Galvanic recess of a cobalt plug wired to a large copper pad

RESULT

A cobalt plug and a copper pad are joined by metal and wetted by the same aerated rinse after polishing. Cobalt dissolves, and dissolved oxygen is reduced on the copper. If oxygen diffusion through a liquid layer of thickness δ sets the cathode current, the exposed cobalt recedes at

v = (M/(nρ)) · (4Dc/δ) · (Ac/Aa).

At fixed M, n, ρ, D, c and δ, the rate is proportional to the cathode-to-anode area ratio. At fixed areas it is constant in time, so the recess depth after a time t is vt.

SYMBOLS AND CONVENTIONS

M: molar mass of cobalt
ρ: density of the plug metal
n: electrons released per dissolved cobalt atom
D: diffusion coefficient of oxygen in the liquid
c: oxygen concentration outside the layer, in moles per volume
Ac: wetted copper area
Aa: exposed cobalt area
F: Faraday constant
N_A: Avogadro constant

The height x is measured from the copper surface into the liquid. Oxygen flux J is counted positive towards the copper. Currents are given as magnitudes, and v is positive when the cobalt surface moves down into its hole.

The two half-reactions are taken to be

anode: Co → Coⁿ⁺ + n e⁻
cathode: O₂ + 2 H₂O + 4 e⁻ → 4 OH⁻

The plug has a flat face and stands in a vertical insulating hole, so Aa stays the same as the face recedes.

ROUTE 1: DIFFUSION EQUATION AND FARADAY'S LAW

This route treats oxygen as a continuous concentration field and the metal contact as a wire carrying a current.

Step 1. The flux is the same at every height.
Let u(x) be the local oxygen concentration. In the steady state no oxygen accumulates in the layer, and none is consumed inside it. Whatever enters a thin slice therefore leaves it on the other side. Fick's law then reads

J = D du/dx = constant.

Step 2. The concentration profile is a straight line.
Integration from the copper surface gives

u(x) = u(0) + Jx/D.

Step 3. The surface reaction fixes u(0).
Let the copper consume oxygen at the rate k·u(0) per area, where k is a rate constant with the unit of a velocity. In the steady state this consumption equals the arriving flux, so u(0) = J/k.

Step 4. The outer edge fixes J.
At x = δ the concentration is c:

c = J/k + Jδ/D, hence J = c/(1/k + δ/D).

The two terms in the denominator are resistances in series, one for the reaction and one for the diffusion.

Step 5. Diffusion control is the limit of fast reaction.
When k grows without bound, 1/k vanishes and u(0) goes to zero. The flux tends to

J = Dc/δ.

This value no longer contains k. A further change of the electrode potential, which acts through k, leaves it unchanged. It is the plateau of the cathode current.

Step 6. Flux becomes current.
Each mole of oxygen takes up 4 moles of electrons, so the cathode current is

I = 4F · (Dc/δ) · Ac.

Step 7. The cobalt supplies this current.
Charge does not build up on the joined metals. With no other electrode reaction, the anodic current of the plug equals I. By Faraday's law the plug loses I/(nF) moles per time, which is the volume MI/(nFρ) per time.

Step 8. Volume becomes recession.
A flat face of area Aa that moves at speed v sweeps out the volume Aa·v per time. Therefore

v = MI/(nFρAa) = (M/(nρ)) · (4Dc/δ) · (Ac/Aa).

The Faraday constant has cancelled. The area ratio enters because oxygen is collected over Ac while the metal loss is concentrated on Aa.

ROUTE 2: RANDOM WALKS AND ATOM COUNTING

This route solves no diffusion equation and uses no current. It follows single oxygen molecules and asks how many of them reach the copper.

Step 1. Divide the layer into planes.
Draw K + 1 planes parallel to the surface with spacing a, so that δ = Ka and K is at least 2. Plane 0 is the copper and plane K is the outer edge. A molecule hops to the next plane up at the rate Γ and to the next plane down at the same rate. Sideways hops do not change its height and drop out of the count.

Step 2. Relate the hop rate to D.
In a time t a free molecule makes 2Γt vertical hops on average. The hops are independent and unbiased, so the cross terms in the squared displacement average to zero, and each hop contributes a². The mean square displacement is 2Γa²t. In one dimension it is also 2Dt, which gives

Γ = D/a².

Step 3. Count the departures from the outer edge.
The number density outside the layer is N_A·c. Plane K stands for a slice of thickness a and holds N_A·c·a molecules per area. Each hops down at the rate Γ, so the number entering the layer per area and time is

N_A·c·a·Γ = N_A·cD/a.

Step 4. Find the chance of reaching the copper.
Let p(j) be the probability that a molecule on plane j reaches plane 0 before plane K. Its next hop goes up or down with probability 1/2 each:

p(j) = [p(j − 1) + p(j + 1)]/2, with p(0) = 1 and p(K) = 0.

Rearranged, p(j + 1) − p(j) = p(j) − p(j − 1). All successive differences are equal, and K of them add up to −1. Each is −1/K, so

p(j) = 1 − j/K.

A molecule that has just entered sits on plane K − 1. Its chance of reaching the copper before it returns to the edge is 1/K.

Step 5. Count the arrivals.
A molecule that returns to plane K rejoins the outer supply, and its next departure is counted afresh. In the steady state every arrival at the copper thus belongs to one last departure from plane K. Arrivals per area and time are

(N_A·cD/a) · (1/K) = N_A·cD/(Ka) = N_A·cD/δ.

The spacing a has dropped out.

Step 6. Exchange molecules for atoms.
Every molecule that arrives is reduced and takes 4 electrons. Every cobalt atom that leaves gives n electrons. With no net charging, 4/n cobalt atoms leave per oxygen molecule. The plug loses

(4/n) · (N_A·cD/δ) · Ac

atoms per time.

Step 7. Give each atom its volume.
One atom has the mass M/N_A and occupies the volume M/(N_A·ρ) in the metal. The volume lost per time equals Aa·v:

Aa·v = [M/(N_A·ρ)] · (4/n) · (N_A·cD/δ) · Ac.

N_A cancels, and division by Aa gives

v = (M/(nρ)) · (4Dc/δ) · (Ac/Aa).

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

- Oxygen arrives along the surface normal with the same flux density over the whole pad. Pad edges and the rim of the plug add none.
- The layer has one thickness δ, and the liquid beyond it stays at c.
- Oxygen reduction takes 4 electrons and is the sole cathodic reaction. It runs on the copper and not on the cobalt.
- Cobalt dissolution is the sole anodic reaction. The copper does not dissolve.
- Dissolution is spread evenly over the plug face, and no mechanical removal acts on it.
- The cobalt can supply the required current at a potential where the copper is still on its plateau.

Route 1 assumes in addition that Fick's law holds with a constant D, that the profile is steady, and that the surface reaction is first order in oxygen. The plateau is then reached as a limit of that reaction law.

Route 2 assumes independent molecules with unbiased hops of equal length, and a steady supply at plane K. It takes complete capture at the copper as a premise, where route 1 obtains it from the limit of large k.

The two routes also introduce D differently: as the coefficient in Fick's law, and through the mean square displacement. For the hopping model these agree. Neighbouring planes hold a·u(j) and a·u(j + 1) moles of oxygen per area, so the net downward flow between them is Γa[u(j + 1) − u(j)]. This is Γa² times the concentration gradient, and Γa² = D.

A MODEL PLUG IN NUMBERS

Take a square copper pad of side 400 µm and a round cobalt plug of diameter 20 µm. The molar mass is 58.93 g/mol, and n = 2. The remaining parameters are assumed: a plug density of 9 g/cm³, D = 2 × 10⁻⁹ m²/s, c = 0.01 mol/m³ for a rinse low in oxygen, and δ = 20 µm. The results belong to this model.

The area ratio is 509. The plateau current density on the copper is 0.386 A/m², and on the cobalt it is larger by the area ratio, 197 A/m². The recess rate is

v = 6.67 nm/s,

and a rinse of 10 s leaves a recess of 66.7 nm. Halving the pad side at the same plug size divides Ac, and with it the rate, by 4.

IF THE COBALT ALSO REDUCES OXYGEN

Suppose the flux Dc/δ also lands on the plug and is reduced there. The cobalt must then supply electrons for the area Ac + Aa, and the ratio Ac/Aa in the result is replaced by

(Ac + Aa)/Aa = 1 + Ac/Aa.

The relative increase is Aa/Ac, which is 0.196 % for the model plug.

HOW FAR THE PROPORTION CARRIES

The plateau premise can be tested by letting the common potential E of the two metals adjust itself. Neglect voltage drops in the liquid and in the metal connection. Let cobalt dissolve with the current density i_ref·exp(E/b_an), which sets the zero of E at the potential where this density is i_ref. Let the rate constant on copper be

k = (D/δ) · exp[−(E − E_half)/b_cat].

Put into step 4 of route 1, this gives J = f·Dc/δ with

f = 1/(1 + exp[(E − E_half)/b_cat]).

The cathode delivers the fraction f of its plateau current, and half of it at E = E_half. Charge balance fixes E:

Aa · i_ref · exp(E/b_an) = Ac · f · 4FDc/δ.

The left side rises with E from zero without bound, while the right side falls, so there is one solution. The actual recess rate is f times the plateau result.

A larger Ac/Aa moves the solution to higher E. The cobalt then dissolves faster, but f becomes smaller. The rate therefore grows with the area ratio, but less than in proportion. Proportionality is recovered when E lies below E_half by many times b_cat, because f then tends to 1.

With assumed values i_ref = 1 A/m², b_an = 30 mV, b_cat = 50 mV and E_half = 300 mV, the same pad gives for three plug diameters:

Diameter 20 µm: Ac/Aa = 509, plateau rate 6.67 nm/s, E = 157 mV, f = 0.946, actual rate 6.31 nm/s.

Diameter 10 µm: Ac/Aa = 2040, plateau rate 26.7 nm/s, E = 196 mV, f = 0.888, actual rate 23.7 nm/s.

Diameter 5 µm: Ac/Aa = 8150, plateau rate 107 nm/s, E = 234 mV, f = 0.788, actual rate 84.1 nm/s.

Each halving of the diameter multiplies the plateau rate by 4. The actual rate rises by a smaller factor, because the smaller plug pulls the pad further from its plateau.

Charge balance fixes E, and with it the fraction f that turns the plateau rate into the actual rate. Both rates are plotted against Ac/Aa, with δ = 20 µm, c = 0.01 mol/m³, E_half = 300 mV and the other model values held fixed. The plateau rate follows a straight line, while the actual rate bends away below it as the area ratio grows.

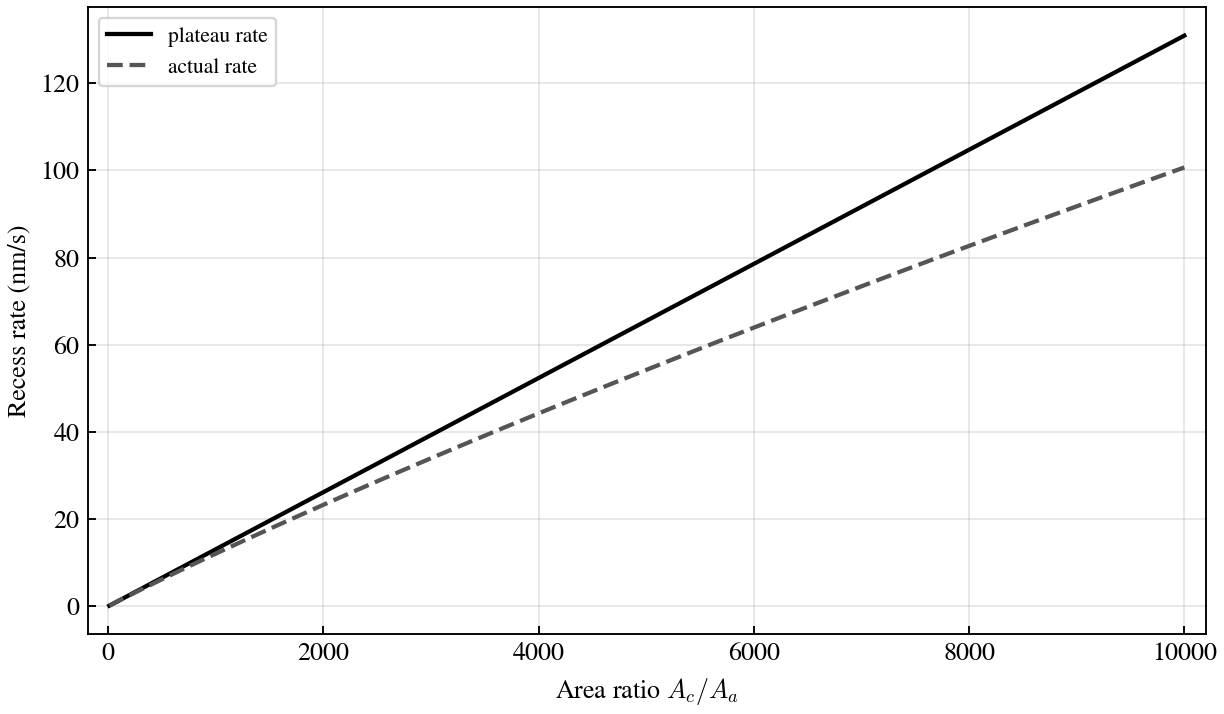

